Pressure on a misfitting sphere: a one-mode model

Premises and elastic energy

A sphere of radius a and volume V = 4πa³/3 is bonded to an infinite matrix. If set free, the sphere would exceed its cavity by the linear strain e in every direction, so e > 0 means an oversized particle. Both media are homogeneous, isotropic and linear elastic, with positive bulk modulus K and shear modulus G. Subscripts i and m mark the inclusion and the matrix. In terms of Young's modulus E and Poisson's ratio ν,

K = E/[3(1 − 2ν)],   G = E/[2(1 + ν)].

Strains are small, there are no body forces, the interface carries no stress of its own, and the displacement vanishes at infinity. Stress is positive in tension and the pressure p is positive in compression. Displacements are measured from the state in which the matrix is unstrained and the particle just fills the cavity.

A radial displacement u(r) gives the strains ε_r = du/dr and ε_θ = ε_φ = u/r. The elastic dilatation is Δ = ε_r + 2ε_θ in the matrix and Δ = ε_r + 2ε_θ − 3e in the particle. With D = ε_r − ε_θ as the measure of shear, the energy density and the stresses are

w = KΔ²/2 + 2GD²/3,   (1)

σ_r = KΔ + 4GD/3,   σ_θ = σ_φ = KΔ − 2GD/3.   (2)

Equilibrium is the state of least total energy W, the integral of w over both media.

One mode, two springs

The model keeps a single amplitude, the relative displacement of the interface x = u(a)/a, and attaches to it the shape

u = xr for r ≤ a,   u = xa(a/r)ⁿ for r ≥ a.   (3)

This field is continuous at r = a, as bonding requires. The exponent n is held fixed at first, with n > 1/2 so that the energy of the matrix is finite.

Inside the particle D = 0 and Δ = 3(x − e). By Eq. (2) the stress is a uniform pressure, and by Eq. (1) the energy is that of a spring of stiffness k_i and natural length e:

p = k_i(e − x),   W_i = (3/2)V k_i (x − e)²,   k_i = 3·K_i.   (4)

In the matrix Δ = (2 − n)x(a/r)ⁿ⁺¹ and D = −(n + 1)x(a/r)ⁿ⁺¹. The integral of (a/r)²ⁿ⁺² over the volume outside the sphere is 4πa³/(2n − 1), so

W_m = 4πa³x² [K_m(n − 2)²/2 + 2G_m(n + 1)²/3]/(2n − 1).

The identity (n + 1)² = (n − 2)² + 3(2n − 1) turns this into the energy of a second spring, of zero natural length:

W_m = (3/2)V k_m x²,   k_m = 4G_m + M(n − 2)²/(2n − 1),   (5)

where M = K_m + 4G_m/3.

Setting the derivative of W = W_i + W_m with respect to x to zero gives the force balance k_i(e − x) = k_m x. Its solution is

x = e k_i/(k_i + k_m),   p = e/(1/k_i + 1/k_m),   W = (3/2)Vpe.   (6)

The springs act in series: both carry the load p, and the compression p/k_i of the particle and the expansion p/k_m of the cavity add up to the misfit e.

The best shape

For e ≠ 0, the energy in Eq. (6) increases with k_m. The second term of k_m in Eq. (5) is zero at n = 2 and positive at every other allowed n. The energy is therefore least at n = 2, where k_m = 4G_m, and the pressure becomes

p = e/[1/k_i + 1/(4G_m)] = e/[(1 − 2ν_i)/E_i + (1 + ν_m)/(2E_m)].   (7)

At this exponent the matrix has Δ = 0 and D = −3x(a/r)³. It is sheared without change of volume, which is why K_m has dropped out; the particle is compressed without shear, so G_i is absent as well. Inserting 4G_m x = p in Eq. (2) gives, for r > a,

σ_r = −p(a/r)³,   σ_θ = σ_φ = (p/2)(a/r)³.   (8)

The tractions at the interface select the same exponent. For general n, Eq. (2) gives the radial stress just outside the sphere as

σ_r(a⁺) = −x[4G_m + M(n − 2)],

while just inside it is −p = −k_m x. The jump is

σ_r(a⁺) − σ_r(a⁻) = −Mx(n − 2)(n + 1)/(2n − 1),   (9)

and among the allowed exponents it vanishes at n = 2 alone.

Comparison with the general problem

Now let u(r) be an arbitrary radial field. The equilibrium condition dσ_r/dr + 2(σ_r − σ_θ)/r = 0, combined with Eq. (2), becomes in each medium

(K + 4G/3) d/dr [du/dr + 2u/r] = 0.

Its general solution is u = Ar + B/r². Regularity at the centre removes B inside, and decay at infinity removes A outside. Continuity of u then leaves the field (3) with n = 2, and continuity of σ_r is the force balance of the two springs. The one-mode model thus contains the full radial solution.

Non-radial displacements cannot lower the energy either. Add to this solution any continuous, piecewise smooth vector field v that has finite energy and vanishes at infinity. The change of W linear in v is the volume integral of the stress contracted with the strain of v. By the divergence theorem it splits into a volume term, an interface term and a term at infinity. The first is zero by equilibrium, the second by continuity of traction, and the third because the stress falls as r⁻³ while the area grows as r². What remains is the elastic energy of v itself, which is positive unless v is a rigid motion, and a rigid motion that vanishes at infinity is zero. Equations (7) and (8) are therefore the exact and unique solution under the stated premises.

The proof extends to a particle of cubic symmetry with positive elastic energy. An isotropic elastic strain x − e in such a crystal produces no shear stress and three equal normal stresses (C₁₁ + 2C₁₂)(x − e). The same field then satisfies all the conditions, with k_i = C₁₁ + 2C₁₂.

A germanium nanocrystal in a model oxide

Take a Ge sphere of radius 3 nm and assign it the bulk constants C₁₁ = 129 GPa and C₁₂ = 48 GPa (compiled values, Råsander 2015), so that k_i = 225 GPa. The surrounding SiO₂ is represented by a model oxide with assumed values E_m = 70 GPa and ν_m = 0.2, which give G_m = 29.2 GPa and M = 77.8 GPa. The misfit is assumed to be e = 0.01. All the results below belong to this model.

For four shapes of the mode, Eqs. (5), (6) and (9) give:

n | k_m (GPa) | x/e | p (GPa) | −σ_r(a⁺) (GPa) | W (eV)
1 | 194 | 0.536 | 1.04 | 0.209 | 11.0
2 | 117 | 0.659 | 0.768 | 0.768 | 8.14
3 | 132 | 0.630 | 0.833 | 1.22 | 8.82
4 | 161 | 0.583 | 0.939 | 1.59 | 9.94

The row n = 2 has the lowest energy and equal tractions on the two sides of the interface. Its pressure is the value of the general formula (7), 0.768 GPa; the other rows overestimate it because their matrix spring is too stiff. The interface moves outward by 0.0198 nm. By Eqs. (4) to (6) the matrix holds the fraction x/e of the energy, here 65.9 percent. Its hoop stress is tensile, 384 MPa at the interface and 48.0 MPa at r = 2a. Since a does not appear in Eq. (7), a change of radius at fixed e leaves the pressure unchanged and scales the energy as a³.

The tractions on the two sides of the interface cross at n = 2, just where the pressure passes through its minimum, the exact value of 0.768 GPa. The curves show p and −σ_r(a⁺) against the exponent n for the Ge sphere in the model oxide at fixed misfit e = 0.01. Since W = (3/2)Vpe, the curve of p also traces the energy, so the shape that balances the tractions is the shape of least energy.

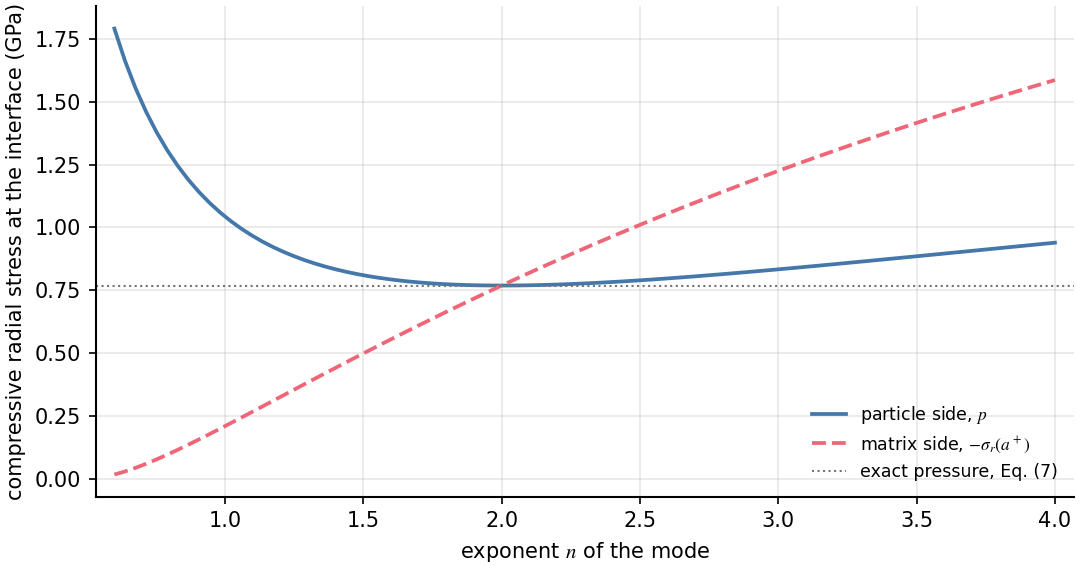

A thermal misfit follows from the same springs. Let the system instead be free of stress at an assumed temperature T₀ = 800 K and be cooled to T = 300 K, with all elastic constants and expansion coefficients assumed constant over the interval. Then e = (α_i − α_m)(T − T₀). With α_i = 5.7 ppm/K for Ge (compiled value, Kaye and Laby) and an assumed α_m = 0.5 ppm/K, the misfit is e = −0.00260 and Eq. (7) gives p = −200 MPa. The cooled particle is under hydrostatic tension. By Eq. (8) the interface carries a normal tension of 200 MPa, and the adjacent oxide a hoop compression of magnitude 99.9 MPa.